Kernel symmetry test for stray semilocal potentials

A model potential v[n](r) assigns a function of position to each electron density n. We call it integrable if there is an energy E[n] with v = δE/δn, and stray if there is none.

1. Premises and conventions

We use Hartree atomic units. Systems are spin-compensated, n is the total density, g = |∇n| and ĝ = ∇n/g. Cartesian derivatives are written nᵢ = ∂n/∂xᵢ and nᵢⱼ = ∂²n/∂xᵢ∂xⱼ, and repeated indices i, j are summed. The bracket ⟨k,h⟩ stands for ∫ k(r)h(r) d³r.

P1. The densities form a convex set D of positive functions that are smooth away from the nuclei. A variation h is a tangent to a path in D. If the electron number is fixed on D, every variation has ∫ h d³r = 0.

P2. The potential is continuously differentiable with respect to the density on D. A semilocal potential is a smooth function of its arguments at the values they take on D. For potentials containing g we take the densities of one atom with ∂n/∂r < 0 at all r > 0, which form a convex set with g > 0.

P3. All integrals converge well enough to be differentiated under the integral sign. Surface terms vanish at infinity and on shrinking spheres around the nuclei.

P4. Every smooth function that vanishes outside a bounded region away from the nuclei is an allowed variation, provided its integral is zero when the electron number is fixed.

The statement v = δE/δn means that dE[n + εh]/dε = ⟨h,v[n]⟩ at ε = 0 for every variation h. The kernel K(r,r′) = δv(r)/δn(r′) gives the linear response of the potential:

(Kh)(r) = ∫ K(r,r′)h(r′) d³r′ = dv[n + εh](r)/dε at ε = 0.

We measure its asymmetry by

Ω[h,k] = ⟨k,Kh⟩ − ⟨h,Kk⟩,   (1)

and call the kernel symmetric if Ω vanishes for all pairs of variations. For unconstrained variations this is the statement K(r,r′) = K(r′,r). Since Ω is linear in v, the terms of a potential can be examined one at a time.

2. Integrability is equivalent to a symmetric kernel

Under P1 to P3, v is integrable if and only if its kernel is symmetric at every density in D.

Necessity. Suppose v = δE/δn, and regard E[n + sh + tk] as a function of the numbers s and t. Its first derivatives are ∂E/∂s = ⟨h,v⟩ and ∂E/∂t = ⟨k,v⟩. Differentiating the first with respect to t gives ⟨h,Kk⟩, and the second with respect to s gives ⟨k,Kh⟩. These mixed derivatives are continuous by P2, so Schwarz's theorem makes them equal, and Ω = 0.

Sufficiency. For any path n_λ in D, with 0 ≤ λ ≤ 1, define the line integral

W = ∫₀¹ ⟨∂n_λ/∂λ, v[n_λ]⟩ dλ.   (2)

Fix a reference density n₀, put Δ = n − n₀, and take the straight path n_λ = n₀ + λΔ, which lies in D by convexity. Its line integral is our candidate energy:

E[n] = ∫₀¹ ⟨Δ, v[n_λ]⟩ dλ.   (3)

A change of n by εh changes Δ by εh and n_λ by ελh. With K_λ the kernel at n_λ, we get

dE/dε = ∫₀¹ ( ⟨h,v[n_λ]⟩ + λ⟨Δ,K_λh⟩ ) dλ.

The product and chain rules also give

d/dλ ( λ⟨h,v[n_λ]⟩ ) = ⟨h,v[n_λ]⟩ + λ⟨h,K_λΔ⟩.

The left side integrates to ⟨h,v[n]⟩. Subtracting the integrated identity from the preceding equation leaves

dE/dε = ⟨h,v[n]⟩ + ∫₀¹ λ Ω_λ[h,Δ] dλ,   (4)

where Ω_λ is evaluated at n_λ. For a symmetric kernel the last term vanishes, so v is the functional derivative of (3). This completes the proof.

For an integrable potential the integrand of (2) is dE[n_λ]/dλ, so W is the difference of E between the end points. Two paths with the same ends and different W therefore prove that a potential is stray.

3. The local form of the test

Let v(r) be a function of n, nᵢ and nᵢⱼ at the point r. We treat the nine nᵢⱼ as independent arguments and write v symmetrically in nᵢⱼ and nⱼᵢ. Define

a = ∂v/∂n,   bᵢ = ∂v/∂nᵢ,   cᵢⱼ = ∂v/∂nᵢⱼ = cⱼᵢ.

By the chain rule the kernel acts as a differential operator:

Kh = a h + bᵢhᵢ + cᵢⱼhᵢⱼ.   (5)

Introduce Jᵢ = k hᵢ − h kᵢ. The terms with a cancel in the antisymmetric combination, which becomes

k Kh − h Kk = bᵢJᵢ + cᵢⱼ(k hᵢⱼ − h kᵢⱼ).

Write dⱼ for the total derivative with respect to xⱼ, which acts through n and all its derivatives. Then dⱼJᵢ = k hᵢⱼ − h kᵢⱼ + kⱼhᵢ − hⱼkᵢ. The last two terms are antisymmetric in i and j, so they drop out on contraction with cᵢⱼ. Hence

k Kh − h Kk = bᵢJᵢ + cᵢⱼdⱼJᵢ = (bᵢ − dⱼcᵢⱼ)Jᵢ + dⱼ(cᵢⱼJᵢ).

The final term is a divergence and integrates to zero by P3. We are left with

Ω[h,k] = ∫ w·(k∇h − h∇k) d³r,   wᵢ = bᵢ − dⱼcᵢⱼ.   (6)

If the vector field w vanishes, the kernel is symmetric. For the converse, integrate the second term of (6) by parts:

Ω[h,k] = ⟨k,M⟩,   M = 2w·∇h + h ∇·w.

Suppose w ≠ 0 at a point r₀ away from the nuclei, and lay the x axis along w there. Choose h = (x − x₀)χ(|r − r₀|), where χ is a smooth bump that equals 1 near r₀ and vanishes outside a small ball. This h has zero integral because it is odd in x − x₀. The function M equals 2|w| at r₀ and vanishes outside the ball. Now choose k as a positive bump at r₀, narrow enough that M > 0 on it, minus a bump of equal integral outside the ball. Both h and k are allowed by P4, and ⟨k,M⟩ > 0.

The kernel is thus symmetric if and only if w = 0. By section 2, v is integrable if and only if

∂v/∂nᵢ = Σⱼ dⱼ(∂v/∂nᵢⱼ),   i = 1, 2, 3,   (7)

at every point away from the nuclei, for every density in D.

The variations used in the proof conserve the electron number, so fixing that number does not weaken the test. Shifting v by a density-dependent constant does not help either: the shift adds a spatial constant to Kh, and its bracket with a variation of zero integral vanishes.

As a first exercise, take the von Weizsäcker potential v = g²/(8n²) − ∇²n/(4n). Here bᵢ = nᵢ/(4n²) and cᵢⱼ = −δᵢⱼ/(4n), so dⱼcᵢⱼ = nᵢ/(4n²) = bᵢ. The potential passes, although each of its two terms fails when taken alone.

4. Potentials without second derivatives

If v depends on n and ∇n alone, then cᵢⱼ = 0 and wᵢ = ∂v/∂nᵢ. Such a potential is stray as soon as this derivative is nonzero at some point for some density in D. For v(n,g) we have w = (∂v/∂g) ĝ.

The van Leeuwen–Baerends potential (LB94) adds to the local-density potential the term

−β (n/2)^(1/3) F(X),   F(X) = X²/(1 + 3βX arsinh X),

where β is a positive constant and X = (g/2)/(n/2)^(4/3) is the reduced gradient of one spin density. The local-density part has w = 0. For the added term, the quotient rule gives

F′(X) = X [2 + 3βX (arsinh X − X/√(1 + X²))] / (1 + 3βX arsinh X)².

The difference arsinh X − X/√(1 + X²) vanishes at X = 0 and has the derivative X²/(1 + X²)^(3/2), so it is positive for X > 0. Thus F′ > 0, and w ≠ 0 wherever g > 0. LB94 is stray for every β > 0.

The Becke–Johnson exchange potential is defined by

v_BJ = v_S + (1/π) √(5/12) √(2τ/n).

Here τ = ½ Σ |∇φ|², summed over the occupied spin orbitals. The Slater potential is v_S(r) = −[1/(2n(r))] ∫ |γ(r,r′)|²/|r − r′| d³r′, with γ the spin-summed density matrix. Replacing τ by τ_W = g²/(8n) turns the second term into

u = C g/n,   C = √(5/12)/(2π).   (8)

Its field is w = (C/n) ĝ, so u is stray.

For two electrons in one real, nodeless orbital φ = √(n/2), the replacement is an identity, because τ = |∇φ|² = g²/(8n). In this case |γ(r,r′)|² = n(r)n(r′), so v_S is minus one half of the Hartree potential. It has the symmetric kernel −1/(2|r − r′|) and is the derivative of the exchange energy

E_x = −¼ ∬ n(r)n(r′)/|r − r′| d³r d³r′.

The two-electron potential v_BJ = v_S + u is therefore stray, and all of its asymmetry comes from u.

5. Constructing the missing terms

Given a stray v₀(n,g), we look for terms linear in the nᵢⱼ whose addition makes it integrable. Start from an energy Ẽ = ∫ f(n,g) d³r, with subscripts n and g on f denoting partial derivatives. A variation h changes g by ĝ·∇h to first order. One integration by parts then gives the derivative ṽ = f_n − ∇·(f_g ĝ).

Let m = nᵢnⱼnᵢⱼ/g², the second derivative of n along ĝ. From dⱼg = nᵢnᵢⱼ/g it follows that ĝ·∇g = m and ∇·ĝ = (∇²n − m)/g. Also ĝ·∇f_g = g f_ng + m f_gg. Therefore

ṽ = (f_n − g f_ng) − f_gg m − (f_g/g)(∇²n − m).   (9)

The first bracket is the part free of second derivatives, and we require it to equal v₀. Since f_n − g f_ng = −g² ∂(f_n/g)/∂g, the requirement is solved by

f_n = −g ∫ v₀(n,g′)/g′² dg′,   with g′ running from g₀(n) to g,   (10)

where g₀(n) is a positive function of our choice. An integration over n gives f, and the last two terms of (9) are the missing terms. The completed potential is a functional derivative by construction, so it satisfies (7) wherever P1 to P4 hold.

The completion is not unique. Adding g p(n) + q(g) to f, with arbitrary smooth p and q, leaves the first bracket of (9) unchanged, while the other terms can change.

For v₀ = u we choose g₀ = n^(4/3) and write L = ln(g/n^(4/3)). Equation (10) gives f_n = −C g L/n. Because ∂L/∂n = −4/(3n), one solution is

f = (3C/8) g L².

Its derivatives are f_g = (3C/8)L(L + 2) and f_gg = (3C/4)(L + 1)/g. Inserting them in (9) yields

ũ = C g/n − (3C/(8g)) [2(L + 1)m + L(L + 2)(∇²n − m)].   (11)

6. Numerical illustration: H⁻

We model H⁻, with nuclear charge Z = 1, by an assumed doubly occupied exponential orbital. The density is

n_ζ(r) = (2ζ³/π) exp(−2ζr).   (12)

It holds two electrons for every ζ. The variable y = 2ζr has the normalized distribution ½y² exp(−y), with mean 3 and variance 3.

The Coulomb repulsion of two electrons in this orbital is the standard integral 5ζ/8. Hence E_x = −5ζ/8, and the energy of the determinant is ζ² − 2Zζ + 5ζ/8. Its minimum lies at ζ_A = Z − 5/16 = 0.6875. As a second exponent we assume the bare-nucleus value ζ_B = 1. Call the two densities n_A and n_B, and put δ = ζ_B − ζ_A = 0.3125. The constant in (8) is C = 0.1027.

We join n_A to n_B by two paths. The scaling path runs through the family (12) from ζ_A to ζ_B. The straight path is n_λ = n_A + λh with h = n_B − n_A. Every density on either path is spherical, decreases with r and holds two electrons. With a prime now denoting d/dr, we have u = −Cn′/n on these densities, and its linear response is Kh = −C(h/n)′.

Kernel test. At n_A the straight path leaves in the direction h, and the scaling path in the direction k = ζ ∂n_ζ/∂ζ = (3 − 2ζ_A r)n_A. The response Kk = 2Cζ_A is constant in space, so ⟨h,Kk⟩ = 0. The other response is Kh = 2Cδ n_B/n_A. The mean radius of n_B is 3/(2ζ_B), so

Ω[h,k] = 2Cδ ∫ (3 − 2ζ_A r) n_B d³r = 4Cδ (3 − 3ζ_A/ζ_B) = 12Cδ²/ζ_B.   (13)

This equals 0.120 hartree, where an integrable potential would give zero.

Line integrals of u. On the scaling path u = 2Cζ is constant in space and the electron number is fixed, so (2) gives W = 0. On the straight path, −n_λ′ = 2ζ_A n_λ + 2δλ n_B and n_B = n_λ + (1 − λ)h, which give

u[n_λ] = 2C(ζ_A + λδ) + 2Cδ λ(1 − λ) h/n_λ.

The first term is constant in space and drops out of ⟨h,u⟩. The second contributes 2Cδ λ(1 − λ) ∫ h²/n_λ d³r, which is positive for 0 < λ < 1. To integrate over λ at fixed r, use n_λ as the variable, with λh = n_λ − n_A and (1 − λ)h = n_B − n_λ:

∫₀¹ λ(1 − λ) h²/n_λ dλ = (n_A + n_B)/2 − n_A n_B ln(n_B/n_A)/(n_B − n_A).

The first term on the right integrates over space to 2, so

W = 2Cδ(2 − I),   I = ∫ n_A n_B ln(n_B/n_A)/(n_B − n_A) d³r.   (14)

Radial quadrature gives I = 1.8671 and W = 0.00853 hartree. The Slater potential is integrable and adds the change of E_x, namely −5δ/8, on either path.

The completed term. For the density (12), g = 2ζn, m = 2ζg, ∇²n − m = −2g/r and L = (ln 4π + y)/3. Equation (11) becomes

ũ = 2Cζ − (3Cζ/2)(L + 1) + (3C/4)L(L + 2)/r.

At large r the ratio ũ/r tends to −2Cζ²/3, whereas u is constant. This completion thus restores integrability but changes the long-range behaviour of the potential. The mean and variance of y give its energy:

Ẽ[n_ζ] = (3Cζ/4) ∫ n_ζ L² d³r = (Cζ/6)[(3 + ln 4π)² + 3].

The line integral of ũ on either path is Ẽ[n_B] − Ẽ[n_A].

The model's line integrals from n_A to n_B, in hartree, are:

Slater potential v_S: -0.1953 on both paths.
Gradient term u: 0 on the scaling path, 0.0085 on the straight path.
Becke–Johnson potential v_S + u: -0.1953 on the scaling path, -0.1868 on the straight path.
Completed term ũ: 0.1797 on both paths.
Completed potential v_S + ũ: -0.0156 on both paths.

For the same pair of model H⁻ densities, the Becke–Johnson potential gives two energy differences that disagree by 0.232 eV, or 4.4 percent of the magnitude of the change in E_x. No energy functional on a set of densities containing these two paths has v_BJ as its derivative.

The stray term u and the completed potential v_S + ũ are compared in the figure through the line integral (2), accumulated up to λ on the straight path and on the scaling path ζ = ζ_A + λδ, from ζ_A = 0.6875 to ζ_B = 1. The two curves of v_S + ũ meet again at λ = 1, at the energy difference of -0.0156 hartree. Those of u end 0.0085 hartree apart, although both paths have reached the same density n_B, and this gap is the whole path dependence of v_BJ.

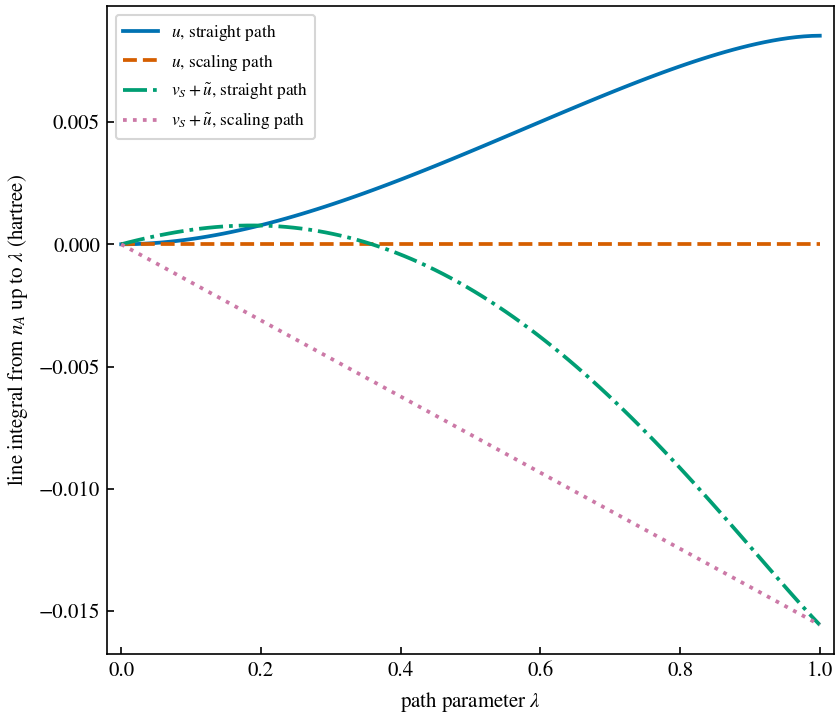

